# Leakage slopes in a 4H-SiC diode: a trap level misread from two currents

## Diode and data

Long p⁺n diode under reverse bias much larger than $kT/q$. Currents are magnitudes per area, and $\beta = 1/kT$.

- Gap linear in temperature: $E_g(T) = E_{g0} - aT$, with assumed $a =$ 0.4 meV/K. The compiled gap of 3.26 eV (Deguchi 2016, temperature not stated) is assigned to an assumed 300 K. Then $E_{g0} =$ 3.38 eV.
- Intrinsic density, with $T_r =$ 300 K and assumed $N_0 =$ 2 × 10¹⁹ cm⁻³:

$$n_i = N_0\left(\frac{T}{T_r}\right)^{3/2} e^{a/2k}\,e^{-E_{g0}/2kT}$$

- Assumed: fully ionised donors $N_D =$ 10¹⁷ cm⁻³, hole diffusivity $D_p =$ 2 cm²/s, depletion width $W =$ 400 nm. The bias is adjusted at each temperature to keep $W$ fixed. $D_p$ is independent of temperature.
- One trap level, at a fixed distance $\Delta = |E_t - E_i|$ from the intrinsic level. The task is to find $\Delta$ from the leakage.

The data are computed from the two-current model derived below, without noise:

| $T$ (K) | $J$ (A/cm²) |
|---|---|
| 500 | 4.42 × 10⁻²⁴ |
| 650 | 9.56 × 10⁻¹⁸ |
| 800 | 4.61 × 10⁻¹³ |

Slope between temperatures $T_i < T_j$, with the factor $T^{3/2}$ of $n_i$ divided out:

$$S_{ij} = \frac{\ln\left[(J_j/J_i)\,(T_i/T_j)^{3/2}\right]}{\beta_i - \beta_j}$$

## Attempt (wrong)

1. From 500 to 800 K the data give $S =$ 2.83 eV. This lies between $E_{g0}/2 =$ 1.69 eV and $E_{g0}$.
2. The diode is reverse biased, so the whole current is generation in the depletion layer: $J = q n_i W/\tau_g$, with $\tau_g \propto e^{\Delta/kT}$.
3. Hence $S = E_{g0}/2 + \Delta$.
4. **Wrong answer:** $\Delta =$ 1.14 eV.

## Symptom

If line 2 held, every pair of temperatures would return the same $\Delta$. Line 3 applied to each half of the range gives:

| Interval (K) | Apparent $\Delta$ (eV) |
|---|---|
| 500 to 650 | 0.960 |
| 650 to 800 | 1.44 |

The apparent level moves away from midgap on heating. This contradicts the premise of a fixed level.

## Faulty line

Line 2. Reverse bias does not remove the diffusion current of holes from the neutral base. The slope belongs to a sum of two currents, and line 3 assigns all of it to one.

## Mended derivation

**Trap statistics.** Take equal electron and hole lifetimes, $\tau_n = \tau_p = \tau$, with assumed $\tau =$ 5 × 10⁻⁶ s independent of temperature. The Shockley–Read–Hall net recombination rate is

$$U = \frac{pn - n_i^2}{\tau\,(n + p + n_1 + p_1)}, \qquad n_1 + p_1 = 2 n_i\cosh\frac{\Delta}{kT}$$

**Generation.** In the depletion layer take $pn \ll n_i^2$ and $n + p \ll n_1 + p_1$. Then $-U = n_i/\tau_g$, and

$$J_g = \frac{q n_i W}{\tau_g}, \qquad \tau_g = 2\tau\cosh\frac{\Delta}{kT}$$

**Diffusion.** In the neutral base $n = N_D$, $p \ll N_D$ and $p_0 = n_i^2/N_D$. The rate becomes

$$U = \frac{p - p_0}{\tau\,[1 + (n_1 + p_1)/N_D]}$$

For the level assumed below, $(n_1 + p_1)/N_D$ is 0.094 at 800 K and falls on cooling. The model drops it against 1, so the base lifetime is $\tau_p = \tau$.

Let $x$ run from the depletion edge into the base. With $p(0) = 0$ and $p(\infty) = p_0$, the equation $D_p p'' = (p - p_0)/\tau_p$ gives

$$p = p_0\left(1 - e^{-x/L_p}\right), \qquad L_p = \sqrt{D_p\tau_p}$$

The hole current at $x = 0$ is

$$J_d = \frac{q D_p p_0}{L_p} = \frac{q n_i^2}{N_D}\sqrt{\frac{D_p}{\tau_p}}$$

The model leaves out electron diffusion from the p⁺ side, so $J = J_g + J_d$.

**Activation energies.** Define $E = -\,d\ln J/d\beta$. A prefactor $T^m$ adds $m\,kT$. Therefore

$$E_{\rm diff} = E_{g0} + 3kT$$

$$E_{\rm gen} = \frac{E_{g0}}{2} + \Delta\tanh\frac{\Delta}{kT} + \frac{3}{2}kT$$

For $\Delta \gg kT$ the middle term of $E_{\rm gen}$ tends to $\Delta$. The energy $E_{g0}$ appears, not $E_g(T)$, because the linear part of the gap contributes the constant factor $e^{a/2k}$ to $n_i$.

**Mixture.** Differentiating the sum gives a current-weighted mean:

$$E = \frac{J_g E_{\rm gen} + J_d E_{\rm diff}}{J_g + J_d}$$

**Crossover.** Setting $J_d = J_g$ and cancelling $q n_i$:

$$n_i(T_c) = \frac{N_D W}{\tau_g(T_c)}\sqrt{\frac{\tau_p}{D_p}}$$

Since $\tau_g$ depends on temperature, this is an implicit equation for $T_c$.

The activation energy $E$ of the total current is compared with $E_{\rm gen}$ and $E_{\rm diff}$ from 500 to 800 K, at fixed $W =$ 400 nm and an assumed level $\Delta =$ 0.9 eV. On heating, $E$ leaves the generation curve and approaches the diffusion curve, passing midway between them at $T_c$. The two single-current energies change little over the same range, so the rise of $E$ comes from the changing mixture and not from a moving level.

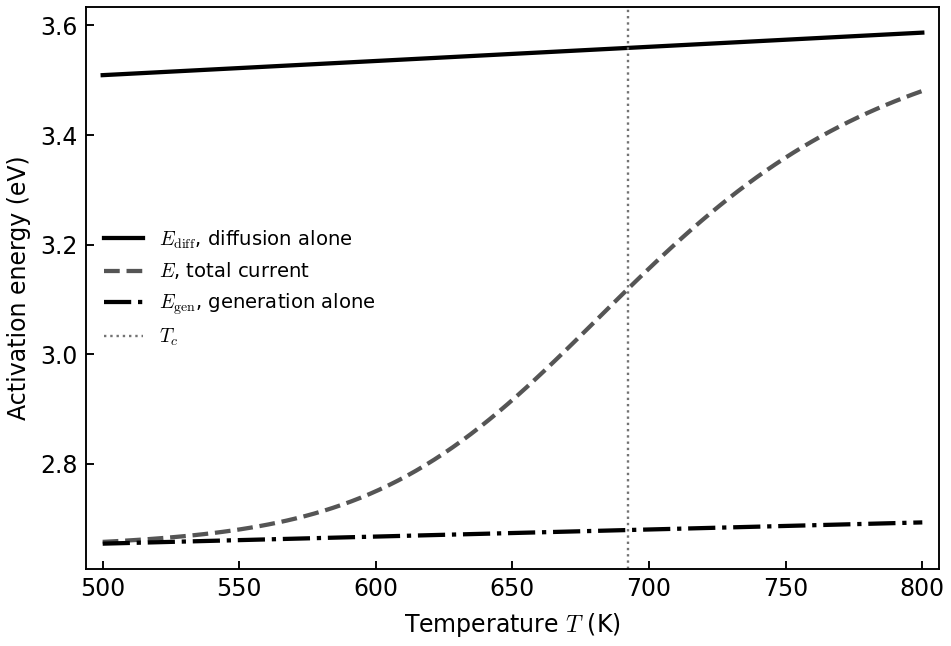

**Extracting the level.** $J_g$ is proportional to $W$, while $J_d$ in a long base does not depend on it. Repeat the sweep at a second assumed width $W' =$ 500 nm and subtract:

$$J(W') - J(W) = \frac{q n_i\,(W' - W)}{\tau_g}$$

Diffusion cancels, so line 3 holds for this difference when $\Delta \gg kT$. From 500 to 800 K its slope is 2.59 eV, hence

$$\Delta = S - \frac{E_{g0}}{2}$$

which is **0.900 eV**. This recovers the assumed level of 0.9 eV with which the data were computed. Both halves of the range now return the same value.

## Size of the error

Let $r = J_d/J_g$. The two currents behind the data are:

| $T$ (K) | $J_g$ (A/cm²) | $J_d$ (A/cm²) | $r$ |
|---|---|---|---|
| 500 | 4.40 × 10⁻²⁴ | 1.66 × 10⁻²⁶ | 0.00377 |
| 650 | 6.90 × 10⁻¹⁸ | 2.66 × 10⁻¹⁸ | 0.385 |
| 800 | 5.49 × 10⁻¹⁴ | 4.06 × 10⁻¹³ | 7.40 |

The crossover of this model diode is at $T_c =$ 692 K, inside the range. There the two weights are equal, and for $\Delta \gg kT$

$$E(T_c) = \frac{3}{4}E_{g0} + \frac{\Delta}{2} + \frac{9}{4}kT_c$$

which is 3.12 eV.

Writing $J = J_g(1 + r)$ in the slope formula isolates the error of the attempt. With subscripts 1 and 3 for 500 and 800 K,

$$\Delta_{\rm wrong} - \Delta = \frac{1}{\beta_1 - \beta_3}\ln\frac{1 + r_3}{1 + r_1}$$

- Error in the level: 0.244 eV, or 27 % of $\Delta$.
- The sign is positive because $r_3 > r_1$: the attempt places the level too far from midgap.
- With the same $\tau$, the wrong level makes the calculated $\tau_g$ at 650 K too long by a factor of 78. The calculated generation current is too small by the same factor.